**Lecturer:** Fields vary as $e^{-i\omega t}$, so an absorbing medium has $\operatorname{Im}\varepsilon>0$. Amplitudes are peak values, $\varepsilon$ is relative permittivity, and $e>0$ is the elementary charge. The oxide is a uniform layer with a local Drude response. Its background permittivity $\varepsilon_\infty$ is real and positive, and $\varepsilon_\infty$, the effective mass $m$ and the damping rate $\gamma>0$ do not change with the carrier density $N$.

**Student:** And "thin" means what?

**Lecturer:** Here it means that the normal displacement amplitude $D$ is uniform across the layer and keeps its value when a gate changes $N$.

## Problem 1: Loss at fixed displacement

Find the cycle-averaged absorbed power per volume, $p$, in terms of $D$ and $\varepsilon$.

### Solution

**Student:** Why hold $D$ and not the field $E$?

**Lecturer:** The carriers are already counted in $\varepsilon$, so no separate free surface charge remains at the interface. The normal component of $D$ is then continuous, and by our thin-layer assumption it keeps its value when $N$ changes. The average work done by the field is

$$p=\tfrac12\operatorname{Re}\left[E^*(-i\omega)\varepsilon_0\varepsilon E\right]=\tfrac12\,\omega\varepsilon_0\operatorname{Im}(\varepsilon)\,|E|^2 .$$

Insert $E=D/(\varepsilon_0\varepsilon)$:

$$p=\frac{\omega|D|^2}{2\varepsilon_0}\,\frac{\operatorname{Im}\varepsilon}{|\varepsilon|^2}=\frac{\omega|D|^2}{2\varepsilon_0}\,\mathcal L,\qquad \mathcal L=\operatorname{Im}\left(-\frac1\varepsilon\right).$$

At fixed $\omega$ and $D$, the density enters through the loss function $\mathcal L$.

## Problem 2: Permittivity as a function of density

Derive $\varepsilon(N)$ and the density $N_0$ at which $\operatorname{Re}\varepsilon=0$.

### Solution

**Lecturer:** The mean carrier velocity obeys $m\dot v=-m\gamma v-eE$, which gives

$$v=-\frac{eE}{m(\gamma-i\omega)},\qquad J=-Nev=\frac{Ne^2E}{m(\gamma-i\omega)} .$$

The carrier polarisation $P$ satisfies $J=-i\omega P$, so $P=iJ/\omega$. Adding it to the background gives

$$\varepsilon=\varepsilon_\infty+\frac{iNe^2}{\varepsilon_0m\omega(\gamma-i\omega)}=\varepsilon_\infty-x(1-ig),$$

$$x=\frac{Ne^2}{\varepsilon_0m(\omega^2+\gamma^2)},\qquad g=\frac{\gamma}{\omega}.$$

The real part vanishes at $x=\varepsilon_\infty$, hence

$$N_0=\frac{\varepsilon_0m\varepsilon_\infty(\omega^2+\gamma^2)}{e^2}.$$

**Student:** But $\operatorname{Im}\varepsilon=gx$ just grows with $N$. Where would a peak come from?

**Lecturer:** From the field inside the layer. If $E$ were fixed, as for a prescribed tangential field, $p$ would be proportional to $N$ and have no peak. At fixed $D$, the factor $1/|\varepsilon|^2$ also changes.

## Problem 3: The density of maximum loss

Find the density $N_{\rm pk}$ that maximises $\mathcal L$ at fixed $\omega$.

### Solution

**Student:** I would set $\operatorname{Re}\varepsilon=0$ and stop there.

**Lecturer:** Let the algebra decide. From Problem 2,

$$\mathcal L=\frac{gx}{(\varepsilon_\infty-x)^2+g^2x^2}=\frac{g}{\varepsilon_\infty^2/x-2\varepsilon_\infty+(1+g^2)x}.$$

Set $s=\sqrt{1+g^2}$ and $x=\varepsilon_\infty u/s$. Then

$$\mathcal L=\frac{g}{\varepsilon_\infty\left[s\left(u+1/u\right)-2\right]} .$$

For $u>0$ we have $u+1/u\ge2$, with equality at $u=1$. Since $s>1$, the bracket stays positive, and its minimum at $u=1$ is the maximum of $\mathcal L$. There $x=\varepsilon_\infty/s$, so

$$\boxed{N_{\rm pk}=\frac{\varepsilon_0m\varepsilon_\infty\,\omega\sqrt{\omega^2+\gamma^2}}{e^2}}$$

and $u=N/N_{\rm pk}$. The ratio $N_{\rm pk}/N_0=\omega/\sqrt{\omega^2+\gamma^2}$ is below 1, so the peak comes before the zero of $\operatorname{Re}\varepsilon$.

## Problem 4: Why the peak misses the zero

Find the density $N_E$ at which $|E|$ is largest, and relate it to $N_{\rm pk}$ and $N_0$.

### Solution

**Student:** Surely the field is largest at $\operatorname{Re}\varepsilon=0$?

**Lecturer:** At fixed $D$, the largest $|E|$ needs the smallest $|\varepsilon|^2=(\varepsilon_\infty-x)^2+g^2x^2$. This is a convex quadratic in $x$. Setting its derivative to zero gives

$$x=\frac{\varepsilon_\infty}{1+g^2},\qquad N_E=\frac{\varepsilon_0m\varepsilon_\infty\omega^2}{e^2}.$$

Multiplying the densities gives

$$N_EN_0=N_{\rm pk}^2,\qquad N_E<N_{\rm pk}<N_0 .$$

The loss peak is the geometric mean of the other two densities. At $N_E$ the factor $|E|^2$ is stationary while $\operatorname{Im}\varepsilon$ still rises with $N$, so the loss is still increasing there.

## Problem 5: Height and width

Find the peak value of $\mathcal L$, its small-damping form, and the full width $\Delta N$ at half maximum.

### Solution

**Lecturer:** Put $u=1$ in the result of Problem 3:

$$\boxed{\mathcal L_{\rm pk}=\frac{g}{2\varepsilon_\infty(s-1)}=\frac{\gamma}{2\varepsilon_\infty\left(\sqrt{\omega^2+\gamma^2}-\omega\right)}}$$

Multiplying numerator and denominator by $\sqrt{\omega^2+\gamma^2}+\omega$ gives

$$\mathcal L_{\rm pk}=\frac{\sqrt{\omega^2+\gamma^2}+\omega}{2\varepsilon_\infty\gamma}\;\longrightarrow\;\frac{\omega}{\varepsilon_\infty\gamma}\qquad(\gamma/\omega\to0),$$

where the arrow denotes leading-order behaviour.

**Student:** Does that simple form mean anything at finite damping?

**Lecturer:** Yes. At $N_0$ we have $\varepsilon=ig\varepsilon_\infty$, so $\mathcal L(N_0)=\omega/(\varepsilon_\infty\gamma)$ without any approximation.

For the width, half maximum means that the bracket doubles:

$$s\left(u+\frac1u\right)-2=4(s-1)\quad\Rightarrow\quad u+\frac1u=4-\frac2s .$$

The two roots have product 1 and sum $4-2/s$. Their difference is therefore $\sqrt{(4-2/s)^2-4}$, and

$$\Delta N=2N_{\rm pk}\sqrt{\left(1-\frac1s\right)\left(3-\frac1s\right)}\;\longrightarrow\;2N_{\rm pk}\frac{\gamma}{\omega}\qquad(\gamma/\omega\to0).$$

## Problem 6: A cadmium oxide shifter at 2 micrometres

A phase shifter contains a model high-mobility cadmium oxide layer and works at a vacuum wavelength of 2 µm. The assumed model parameters are $\varepsilon_\infty=$ 5.5, $m=$ 0.2 $m_e$, with $m_e$ the free-electron mass, and a mobility $\mu=$ 300 cm²/(V s).

(a) Locate the absorption peak and find its height and width.

(b) Compare the absorption at $N_b=$ 2 × 10²⁰ cm⁻³ with the peak, at the same $D$.

(c) Repeat the comparison with doubled mobility.

### Solution

**Lecturer:** At zero frequency, Problem 2 gives $|v/E|=e/(m\gamma)$. This is the mobility, so $\gamma=e/(m\mu)$. With $\omega=2\pi c/\lambda$:

| Quantity | Model value |
|---|---|
| $\omega$ | 9.42 × 10¹⁴ s⁻¹ |
| $\gamma$ | 2.93 × 10¹³ s⁻¹ |
| $\gamma/\omega$ | 0.0311 |
| $N_{\rm pk}$ | 3.07 × 10²⁰ cm⁻³ |
| $N_0-N_{\rm pk}$ | 1.49 × 10¹⁷ cm⁻³ |
| $\Delta N$ | 1.91 × 10¹⁹ cm⁻³ |
| $\mathcal L_{\rm pk}$ | 5.84 |

This answers (a).

**Student:** Then my rule $\operatorname{Re}\varepsilon=0$ was good enough after all.

**Lecturer:** For locating this model's peak, yes: the offset $N_0-N_{\rm pk}$ is less than a hundredth of $\Delta N$. The height at $N_0$ is lower than $\mathcal L_{\rm pk}$ by a fraction of 2.4 × 10⁻⁴.

For (b), $u=N_b/N_{\rm pk}=$ 0.652. At equal $D$, the absorbed powers have the ratio

$$\frac{p(N_b)}{p(N_{\rm pk})}=\frac{2(s-1)}{s(u+1/u)-2},$$

which equals 0.00519. A gate that sweeps the density from $N_b$ to above $N_{\rm pk}$ takes the layer through the loss peak.

**Student:** So I would buy a higher mobility and lower the peak.

**Lecturer:** Part (c) tests that. Doubling $\mu$ halves $\gamma$. The peak value of $\mathcal L$ is multiplied by 2.00, while $\mathcal L(N_b)$ is multiplied by 0.503.

**Student:** The same change raises one and lowers the other?

**Lecturer:** Yes. At the peak, the bracket in Problem 3 is $2(s-1)$, which shrinks as $g^2$ for small $g$, so $\mathcal L_{\rm pk}$ grows as $1/g$. At a fixed $u\ne1$, the bracket tends to the positive constant $u+1/u-2$, so $\mathcal L$ falls in proportion to $g$. In this model, higher mobility lowers the absorption at $N_b$ and makes the peak taller and narrower.

The comparison in part (c) is extended here to a range of mobilities: $\mathcal L_{\rm pk}$ and $\mathcal L(N_b)$ are plotted against $\mu$ on logarithmic axes, with $\lambda=$ 2 µm, $\varepsilon_\infty=$ 5.5, $m=$ 0.2 $m_e$ and $N_b=$ 2 × 10²⁰ cm⁻³ held fixed. The peak value rises nearly in proportion to $\mu$, while the loss at $N_b$ falls nearly as $1/\mu$. The two vertical lines mark the model mobility and its double.

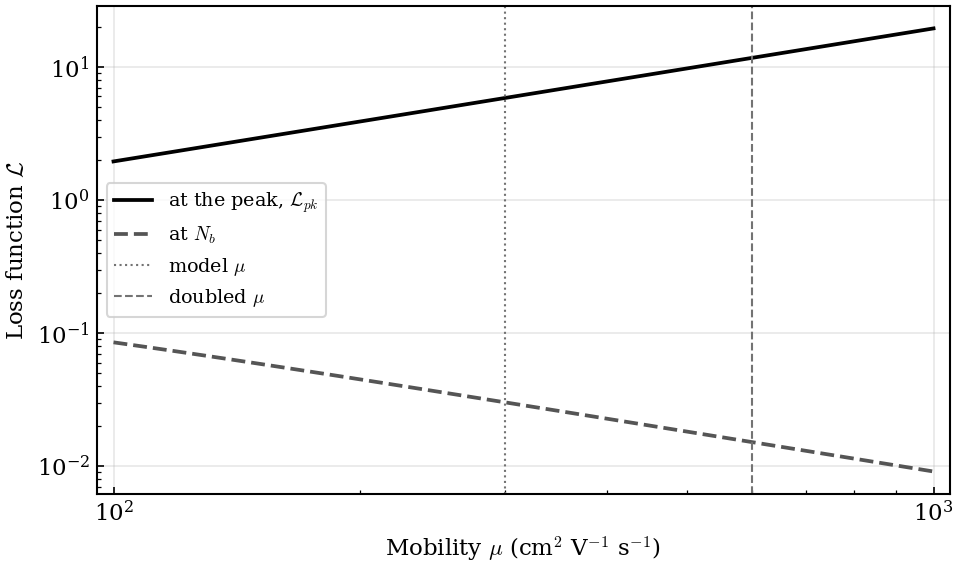

